# The CI+MBPT effective Hamiltonian and its subtraction diagrams

**Problem.** An atom has $N$ electrons, $M$ of them outside a closed-shell core. Derive the effective Hamiltonian that treats the valence electrons by configuration interaction (CI) and the core excitations by second-order many-body perturbation theory (MBPT). Identify the subtraction diagrams, state when they vanish, and evaluate them for a model of the $6s^2$ and $6s6p$ levels of Yb.

## Premises and conventions

**P1. Hamiltonian.** In atomic units, with $c_0$ the speed of light, an electron in the field of the fixed nucleus has the Dirac operator $h=c_0\boldsymbol\alpha\cdot\mathbf p+(\beta-1)c_0^2+V_{\rm nuc}$. The electrons interact through $1/r_{12}$ and occupy a finite orthonormal set of positive-energy spinors (the no-pair Dirac–Coulomb model):

$$H=\sum h_{ij}\,a_i^\dagger a_j+\tfrac14\sum\tilde g_{ijkl}\,a_i^\dagger a_j^\dagger a_la_k. \tag{1}$$

Here $g_{ijkl}=\langle ij|r_{12}^{-1}|kl\rangle$, with $i,k$ belonging to electron 1, and $\tilde g_{ijkl}=g_{ijkl}-g_{ijlk}$. A sum without limits runs over all indices in its summand.

**P2. Core.** The indices $a,b$ label the $N-M$ core spinors, the indices $m,n,q,r,v,w,x,y,z$ label non-core spinors, and $i,j,k,l$ label either kind. The operator $P$ projects on the $N$-electron determinants with a filled core. Its complement $Q=1-P$ projects on those with at least one core hole.

**P3. Orbitals.** The spinors are eigenfunctions of a self-consistent Dirac–Fock operator $h_0=h+V^{\rm DF}$, with eigenvalues $\varepsilon_i$ and

$$V^{\rm DF}_{ij}=\sum_a\tilde g_{iaja}+\sum_vf_v\,\tilde g_{ivjv}. \tag{2}$$

The numbers $0\le f_v\le1$ are the valence occupations used in the self-consistent field. The choice $f_v=0$ is called the $V^{N-M}$ potential, and a choice with $\sum f_v=M$ is called a $V^N$ potential. Every core energy $\varepsilon_a$ lies below every non-core energy $\varepsilon_m$.

**P4. Denominators.** The energy $E$ is real and is not an eigenvalue of $QHQ$ in the $Q$ space. None of the perturbative denominators below is zero.

## Step 1. Feshbach projection

Split an eigenvector of $H$ as $\Psi=\Phi+\chi$, with $\Phi=P\Psi$ and $\chi=Q\Psi$. Projecting $H\Psi=E\Psi$ with $P$ and with $Q$ gives

$$PHP\,\Phi+PHQ\,\chi=E\Phi,\qquad QHP\,\Phi+QHQ\,\chi=E\chi.$$

By P4 the second equation has the unique solution $\chi=(E-QHQ)^{-1}QHP\,\Phi$. Inserting it in the first gives $H_{\rm eff}(E)\Phi=E\Phi$, where

$$H_{\rm eff}(E)=PHP+PHQ\,(E-QHQ)^{-1}QHP. \tag{3}$$

Conversely, a solution $\Phi$ of this equation, completed by the same $\chi$, satisfies both projected equations. Equation (3) therefore reproduces every eigenvalue of $H$ allowed by P4.

## Step 2. Normal order and the vertex $U$

Let braces denote normal order with respect to the filled core: the operators $a_m$ and $a_a^\dagger$, which annihilate that state, stand on the right. Apply Wick's theorem to (1). The four single contractions of the two-electron term are equal by antisymmetry and give a one-electron potential. The full contractions give a constant:

$$V^{\rm core}_{ij}=\sum_a\tilde g_{iaja},\qquad E_{\rm core}=\sum_ah_{aa}+\tfrac12\sum_{ab}\tilde g_{abab}.$$

The normal-ordered one-electron operator is thus $h+V^{\rm core}=h_0+U$, where by (2)

$$U_{ij}=V^{\rm core}_{ij}-V^{\rm DF}_{ij}=-\sum_vf_v\,\tilde g_{ivjv}. \tag{4}$$

Both potentials in (4) are built from the same orbitals, those of P3. We can now write $H=H_0+V$, with

$$H_0=E_{\rm core}+\sum\varepsilon_i\{a_i^\dagger a_i\},$$

$$V=\sum U_{ij}\{a_i^\dagger a_j\}+\tfrac14\sum\tilde g_{ijkl}\{a_i^\dagger a_j^\dagger a_la_k\}. \tag{5}$$

A normal-ordered string that contains a core operator vanishes between two states with a filled core. Hence $PHP$ is the frozen-core CI Hamiltonian

$$H_{\rm CI}=E_{\rm core}+\sum(\varepsilon_v\delta_{xv}+U_{xv})\,a_x^\dagger a_v+\tfrac14\sum\tilde g_{xyvw}\,a_x^\dagger a_y^\dagger a_wa_v. \tag{6}$$

Diagonalising (6) includes the interaction among the valence electrons to all orders within the $P$ space.

## Step 3. Expansion of the resolvent

The operator $H_0$ is diagonal in the determinants, so $PHQ=PVQ$. Define $R=Q(E-H_0)^{-1}Q$. The two operators $E-H_0$ and $E-QHQ$ differ in the $Q$ space by $QVQ$, which gives

$$(E-QHQ)^{-1}=R+R\,QVQ\,(E-QHQ)^{-1}.$$

Inserted in (3), the last term carries three factors of $V$. Dropping it defines the second-order approximation:

$$H_{\rm eff}(E)=H_{\rm CI}+\Sigma(E),\qquad \Sigma(E)=PVRVP. \tag{7}$$

## Step 4. Removal of the core operators

Consider $QVP$. Strings of (5) that contain $a_a^\dagger$ annihilate the filled core, and strings without core operators leave the state in the $P$ space. The remaining strings create one or two holes:

$$QVP=\Big(\sum_aL_a\,a_a+\tfrac12\sum_{ab}D_{ab}\,a_ba_a\Big)P,$$

$$L_a=\sum_mU_{ma}a_m^\dagger+\tfrac12\sum_{mnv}\tilde g_{mnav}\,a_m^\dagger a_n^\dagger a_v,\qquad D_{ab}=\tfrac12\sum_{mn}\tilde g_{mnab}\,a_m^\dagger a_n^\dagger. \tag{8}$$

The factor $\tfrac12$ in $L_a$ arises because either annihilator of the two-electron term can be the core one.

Let these operators act on a determinant $|I\rangle$ of the $P$ space. Its zeroth-order energy is $E_I=E_{\rm core}+\sum_{v\in I}\varepsilon_v$; put $\delta=E-E_I$. Each string changes the zeroth-order energy by the energies of the spinors it fills minus those of the spinors it empties. The resolvent $R$ therefore replaces the coefficients in (8) by the amplitudes

$$t^m_a=\frac{U_{ma}}{\delta+\varepsilon_a-\varepsilon_m},\qquad t^{mn}_{aj}=\frac{\tilde g_{mnaj}}{\delta+\varepsilon_a+\varepsilon_j-\varepsilon_m-\varepsilon_n}, \tag{9}$$

where $j$ is $v$ or $b$. Call the resulting operators $\bar L_a$ and $\bar D_{ab}$.

The factor $PVQ$, the adjoint of (8), must refill the same holes. The products $L^\dagger\bar L$ and $D^\dagger\bar D$ contain even numbers of non-core operators and so commute with the core operators. The latter give

$$Pa_a^\dagger a_{a'}P=\delta_{aa'}P,\qquad Pa_a^\dagger a_b^\dagger a_{b'}a_{a'}P=(\delta_{aa'}\delta_{bb'}-\delta_{ab'}\delta_{ba'})P.$$

Since $\bar D_{ab}$ is antisymmetric in $a,b$, the two terms of the second relation contribute equally, and

$$\Sigma(E)|I\rangle=\Big(\sum_aL_a^\dagger\bar L_a+\tfrac12\sum_{ab}D_{ab}^\dagger\bar D_{ab}\Big)|I\rangle. \tag{10}$$

## Step 5. Sorting by the number of valence electrons

Move all annihilators in (10) to the right, using

$$a_ra_m^\dagger=\delta_{rm}-a_m^\dagger a_r,\qquad a_ra_m^\dagger a_n^\dagger=\delta_{rm}a_n^\dagger-\delta_{rn}a_m^\dagger+a_m^\dagger a_n^\dagger a_r. \tag{11}$$

Abbreviate $O^x_v=a_x^\dagger a_v$, $O^{xy}_{vw}=a_x^\dagger a_y^\dagger a_wa_v$ and $O^{xyz}_{vwr}=a_x^\dagger a_y^\dagger a_z^\dagger a_ra_wa_v$. Multiply the second relation of (11) by $a_q$ from the left and reorder again. This produces two double contractions, four single contractions and one uncontracted string. For antisymmetric coefficients $\xi$ and $\eta$ the terms of each kind are equal, so

$$\tfrac14\sum\xi_{rq}\eta_{mn}\,a_qa_ra_m^\dagger a_n^\dagger=\tfrac12\sum\xi_{mn}\eta_{mn}-\sum\xi_{mw}\eta_{my}O^y_w+\tfrac14\sum\xi_{wr}\eta_{yz}O^{yz}_{wr}. \tag{12}$$

The adjoint of $L_a$ is

$$L_a^\dagger=\sum_rU_{ar}a_r+\tfrac12\sum_{xrq}\tilde g_{axrq}\,a_x^\dagger a_qa_r.$$

Equation (10) thus contains five products.

1. Two $U$ vertices give, by the first relation of (11),
$$\sum U_{am}t^m_a-\sum U_{av}t^x_a\,O^x_v.$$

2. A $U$ vertex on the left and a Coulomb vertex on the right give, by the second relation,
$$\sum U_{am}t^{mx}_{av}\,O^x_v+\tfrac12\sum U_{aw}t^{xy}_{av}\,O^{xy}_{vw}.$$

3. The opposite order gives, by the adjoint of that relation,
$$\sum\tilde g_{axmv}t^m_a\,O^x_v+\tfrac12\sum\tilde g_{axvw}t^y_a\,O^{xy}_{vw}.$$

4. Two Coulomb vertices with one hole give (12) enclosed between $a_x^\dagger$ and $a_v$:
$$\tfrac12\sum\tilde g_{axmn}t^{mn}_{av}\,O^x_v-\sum\tilde g_{axmw}t^{my}_{av}\,O^{xy}_{vw}+\tfrac14\sum\tilde g_{axwr}t^{yz}_{av}\,O^{xyz}_{vwr}.$$

5. Two Coulomb vertices with two holes give one half of (12):
$$\tfrac14\sum\tilde g_{abmn}t^{mn}_{ab}-\tfrac12\sum\tilde g_{abmv}t^{mx}_{ab}\,O^x_v+\tfrac18\sum\tilde g_{abvw}t^{xy}_{ab}\,O^{xy}_{vw}.$$

Collecting terms with equal numbers of operators gives the result, valid under P1–P4 to second order in the sense of (7):

$$\boxed{H_{\rm eff}(E)|I\rangle=(H_{\rm CI}+\Sigma_0+\Sigma_1+\Sigma_2+\Sigma_3)|I\rangle} \tag{13}$$

Here $\Sigma_1=\sum\sigma^x_vO^x_v$ and $\Sigma_2=\sum\sigma^{xy}_{vw}O^{xy}_{vw}$, and

$$\Sigma_0=\tfrac14\sum\tilde g_{abmn}t^{mn}_{ab}+\Big[\sum U_{am}t^m_a\Big], \tag{14}$$

$$\begin{aligned}\sigma^x_v={}&\tfrac12\sum_{amn}\tilde g_{axmn}t^{mn}_{av}-\tfrac12\sum_{abm}\tilde g_{abmv}t^{mx}_{ab}\\&+\Big[\sum_{am}\big(U_{am}t^{mx}_{av}+\tilde g_{axmv}t^m_a\big)-\sum_aU_{av}t^x_a\Big],\end{aligned} \tag{15}$$

$$\begin{aligned}\sigma^{xy}_{vw}={}&-\sum_{am}\tilde g_{axmw}t^{my}_{av}+\tfrac18\sum_{ab}\tilde g_{abvw}t^{xy}_{ab}\\&+\Big[\tfrac12\sum_a\big(U_{aw}t^{xy}_{av}+\tilde g_{axvw}t^y_a\big)\Big],\end{aligned} \tag{16}$$

$$\Sigma_3=\tfrac14\sum\tilde g_{axwr}t^{yz}_{av}\,O^{xyz}_{vwr}. \tag{17}$$

The terms in square brackets contain the vertex $U$, explicitly or through $t^m_a$. They are the **subtraction diagrams**, and their sum is written $\Sigma^{\rm sub}$. The operator $\Sigma_3$ contains no $U$. It has three valence annihilators and therefore gives zero for $M\le2$.

**Energy argument.** Take a level that tends to $E_I$ as $V$ is scaled to zero. Then $E-E_I$ is of first order, so putting $E=E_I$ in $\Sigma$ changes the level at third order or higher. Determinants of a different zeroth-order energy enter its eigenvector at first order or higher. Setting $\delta=0$ in their columns as well therefore leaves the level unchanged through second order. With $\delta=0$ throughout, $\Sigma_0$ is a constant common to all states. Absorbing it in $E_{\rm core}$ leaves

$$H_{\rm eff}=H_{\rm CI}+\Sigma_1+\Sigma_2+\Sigma_3.$$

## Step 6. When the subtraction diagrams vanish

**The $V^{N-M}$ potential.** With all $f_v=0$, equation (4) gives $U=0$. Every square bracket in (14)–(16) vanishes.

**Valence electrons in the self-consistent field.** Now $U$ is minus the direct and exchange field of those electrons. The brackets involve its elements $U_{ma}$ between core and non-core spinors. At $\delta=0$ the bracket in (14) is $\sum|U_{ma}|^2/(\varepsilon_a-\varepsilon_m)$, which by P3 is negative as soon as one such element differs from zero. Subtraction diagrams are therefore present unless $\sum_vf_v\tilde g_{mvav}=0$ for every pair $m,a$.

**What they subtract.** Let $|I\rangle$ have valence occupations $\nu_v$, and let $m$ be empty in it. The terms of (8) that put the valence electron back in its own spinor give the single excitation $a_m^\dagger a_a|I\rangle$ the coefficient

$$U_{ma}+G_{ma}=\sum_v(\nu_v-f_v)\,\tilde g_{mvav},\qquad G_{ma}=\sum_v\nu_v\,\tilde g_{mvav}. \tag{18}$$

No other intermediate determinant is reached through $U$. Squaring (18) and keeping the terms that contain $U$ gives, at $\delta=0$,

$$\langle I|\Sigma^{\rm sub}|I\rangle=\sum_a\sum_{m\notin I}\frac{|U_{ma}|^2+2\,{\rm Re}(U_{ma}^*G_{ma})}{\varepsilon_a-\varepsilon_m}. \tag{19}$$

The diagrams without $U$ contain $|G_{ma}|^2/(\varepsilon_a-\varepsilon_m)$, the response of the core to the whole valence field. Adding (19) turns this into the response to the difference between that field and the one already included in the orbitals. For $\nu_v=f_v$ we have $U_{ma}=-G_{ma}$, and the single excitations cancel, in agreement with Brillouin's theorem.

## Numerical illustration: Yb $6s^2$ and $6s6p$

### The model

Ytterbium has $N$ = 70 and $M$ = 2, so the core holds 68 electrons and $\Sigma_3$ does not contribute. The model keeps three shells with $j=\tfrac12$: the core shell $c=5p_{1/2}$ and the valence shells $s=6s_{1/2}$ and $p=6p_{1/2}$. The other core electrons are inert, and their field is included in $h$. The potential is $V^N$, with $f=1$ for both $6s$ spinors.

Between $j=\tfrac12$ spinors the multipole expansion of $1/r_{12}$ stops at the dipole term. The monopole connects spinors of equal parity. The dipole connects spinors of opposite parity, with angular matrix element $-\boldsymbol\sigma/3$ of the unit vector $\hat{\mathbf r}$, where the Pauli matrices act on the projection $\mu=\,\uparrow,\downarrow$. Thus

$$g_{ijkl}=R^0(ik,jl)\,\delta_{\mu_i\mu_k}\delta_{\mu_j\mu_l}+\tfrac19R^1(ik,jl)\,\boldsymbol\sigma_{\mu_i\mu_k}\!\cdot\boldsymbol\sigma_{\mu_j\mu_l}.$$

The $R^0$ and $R^1$ are radial Slater integrals over the pair densities $ik$ and $jl$, large and small components included. They are taken as zero where parity forbids the multipole.

All values in the following table are assumed, and all other radial integrals are set to zero. The results belong to this model.

| Assumed parameter | Value (eV) |
|---|---|
| $\varepsilon_c$ | −33 |
| $\varepsilon_s$ | −5 |
| $\varepsilon_p$ | −3 |
| $\lambda=R^1(cs,cs)/9$ | 0.1 |
| $B=R^1(cs,sp)/9$ | 0.15 |
| $\kappa=R^1(sp,sp)/9$ | 0.3 |
| $X=R^0(cp,ss)$ | 1 |
| $Y=R^0(cp,cp)$ | 0.2 |

Define $\Delta=\varepsilon_p-\varepsilon_c$ and $\omega=\varepsilon_p-\varepsilon_s$, and measure energies from $E_{\rm core}+2\varepsilon_s$.

Since $\boldsymbol\sigma^2=3$, a closed shell $k$ produces between shells $i$ and $j$ the field $2R^0(ij,kk)-R^0(ik,kj)-\tfrac13R^1(ik,kj)$. Equation (4) then gives

$$U_{cc}=3\lambda,\qquad U_{ss}=0,\qquad U_{pp}=3\kappa,\qquad u\equiv U_{pc}=3B-2X.$$

The subtraction vertex is $u$ = −1.55 eV. From $h=h_0-V^{\rm DF}$ follow $h_{cc}=\varepsilon_c+3\lambda$, $h_{ss}=\varepsilon_s+3\lambda$, $h_{pp}=\varepsilon_p+3\kappa+Y$ and $h_{pc}=u$.

### The Hamiltonian matrices

For a pair with total angular momentum $J=0$ or $1$, $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ equals $-3$ or $+1$. The exchange energy of $(sp)_J$ is therefore $-(3-2J)\kappa$, and that of $(sc)_J$ is $-(3-2J)\lambda$.

The even states with $J=0$ are $c^2s^2$ and $c^2p^2$ in the $P$ space, and $s^2(cp)_0$ and $s^2p^2$ in the $Q$ space. A closed shell is created by $a_\uparrow^\dagger a_\downarrow^\dagger$, and $(cp)_0$ by $(a_{c\uparrow}^\dagger a_{p\downarrow}^\dagger-a_{c\downarrow}^\dagger a_{p\uparrow}^\dagger)/\sqrt2$. In this order the Slater–Condon rules give

$$H_{\rm even}=\begin{pmatrix}0&-3\kappa&0&Y\\-3\kappa&2\omega+6\kappa&3\sqrt2B&-3\lambda\\0&3\sqrt2B&\Delta+2Y&0\\Y&-3\lambda&0&2\Delta+2Y\end{pmatrix}. \tag{20}$$

The element between $c^2s^2$ and $s^2(cp)_0$ is $\sqrt2(u+2X-3B)=0$, which is the cancellation found in Step 6.

For each $J$ there are two odd states: $c^2(sp)_J$ in the $P$ space, and the state of $c\,s\,p^2$ obtained from it by $\sum_\mu a_{p\mu}^\dagger a_{c\mu}$. Call their coupling $W_J$. For the valence determinant $s_\uparrow p_\uparrow$, equation (18) gives $W_1=u+X-2B$. The determinant $s_\uparrow p_\downarrow$ is an equal mixture of both $J$ values and gives $(W_0+W_1)/2=u+X-B$. Hence $W_J=u+X-2JB$, and

$$H_J=\begin{pmatrix}\omega+2J\kappa&W_J\\W_J&\omega+\Delta+3\kappa+Y-(3-2J)\lambda\end{pmatrix}. \tag{21}$$

The upper left $2\times2$ block of (20) and the upper left element of (21) make up $H_{\rm CI}$.

### The second-order terms

In each block put $E$ equal to the zeroth-order energy of the level sought, $6s^2$ or $6s6p$. The denominators are then $-\Delta$ for one hole and $-2\Delta$ for two holes, and (7) gives

$$\Sigma_{\rm even}=-\frac1{2\Delta}\begin{pmatrix}Y^2&-3\lambda Y\\-3\lambda Y&36B^2+9\lambda^2\end{pmatrix},\qquad \Sigma_J=-\frac{W_J^2}{\Delta}.$$

At $\delta=0$ the square brackets of (14)–(16) contribute as follows:

- Equation (14) gives $-2u^2/\Delta$.
- Equation (15) gives $-2u(2X-3B)/\Delta=2u^2/\Delta$ for each $6s$ electron and $u^2/\Delta$ for each $6p$ electron.
- Equation (16) gives $2u[X-(3-2J)B]/\Delta$ in $(sp)_J$, zero in $s^2$, and $-6uB/\Delta$ from $s^2$ to $p^2$.

In $c^2p^2$ the excitation $c\to p$ is blocked, so its diagonal element has no subtraction part. The matrix is symmetric at fixed $E$. Adding the contributions and using $u=3B-2X$ gives

$$\Sigma^{\rm sub}_{\rm even}=\frac1\Delta\begin{pmatrix}2u^2&-6uB\\-6uB&0\end{pmatrix},\qquad \Sigma^{\rm sub}_J=-\frac{u^2+2u(X-2JB)}{\Delta}.$$

The last expression is the part of $-W_J^2/\Delta$ that contains the vertex $u$, as in (19). The diagonal subtraction terms are 160 meV for $6s^2$, 23.2 meV for $6s6p$ with $J=0$, and −7.75 meV for $6s6p$ with $J=1$.

### Results

The table lists the lowest eigenvalue of each block and the two excitation energies from $6s^2$, all in eV. The last row comes from diagonalising (20) and (21) in full.

| Treatment | $6s^2$ | $6s6p$, $J=0$ | $6s6p$, $J=1$ | Excitation to $J=0$ | Excitation to $J=1$ |
|---|---|---|---|---|---|
| $H_{\rm CI}$ | -0.1364 | 2.0000 | 2.6000 | 2.1364 | 2.7364 |
| $H_{\rm CI}+\Sigma-\Sigma^{\rm sub}$ | -0.3076 | 1.9667 | 2.5837 | 2.2742 | 2.8912 |
| $H_{\rm CI}+\Sigma$ | -0.1371 | 1.9899 | 2.5759 | 2.1271 | 2.7131 |
| Full diagonalisation | -0.1371 | 1.9902 | 2.5763 | 2.1273 | 2.7134 |

Frozen-core CI misses the two excitation energies of the full model by 9.13 and 23.1 meV. The complete second-order operator reduces the errors to 0.26 and 0.33 meV. Without the subtraction diagrams they are 147 and 178 meV, larger than with no core correction at all. The $6s^2$ level is then lowered by the response of the core to a $6s^2$ field that the $V^N$ orbitals already contain.

The excitation energy from $6s^2$ to $6s6p$ with $J=1$ is plotted for the four treatments against $X$, which sets the subtraction vertex $u=3B-2X$, with the other parameters at their assumed values. The complete second-order curve is almost indistinguishable from the full diagonalisation and falls below the frozen-core value as $X$ grows. The curve without the subtraction diagrams meets it at $X$ = 0.225 eV, where $u=0$, but then rises, so that at the assumed $X$ = 1 eV its core correction has the wrong sign.

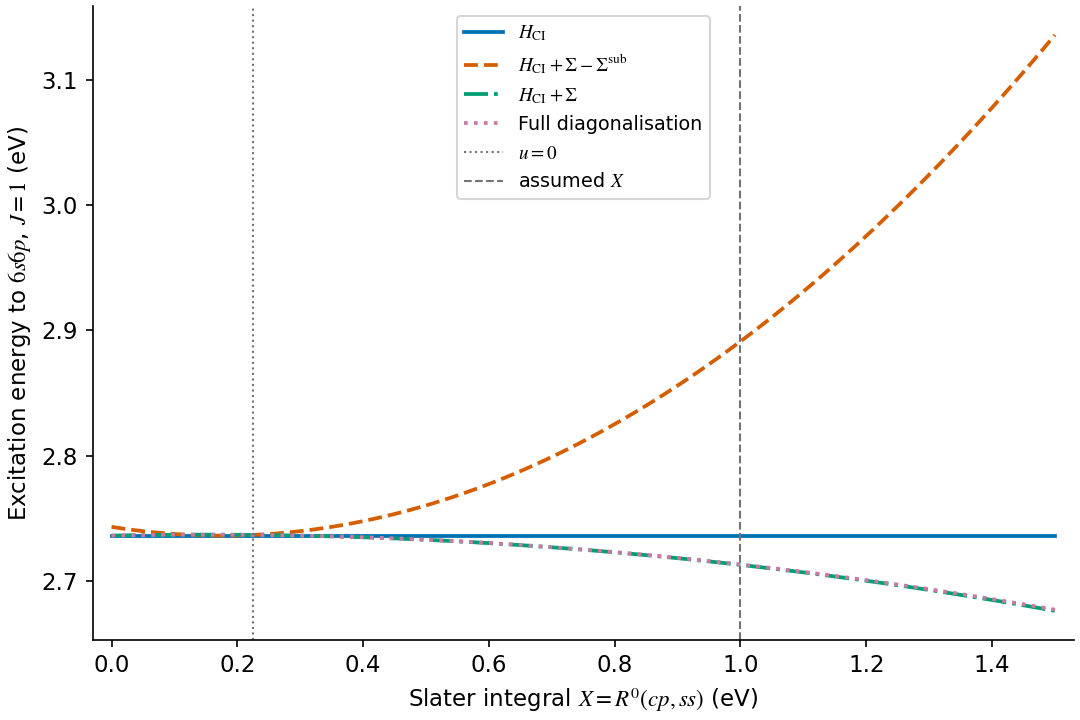

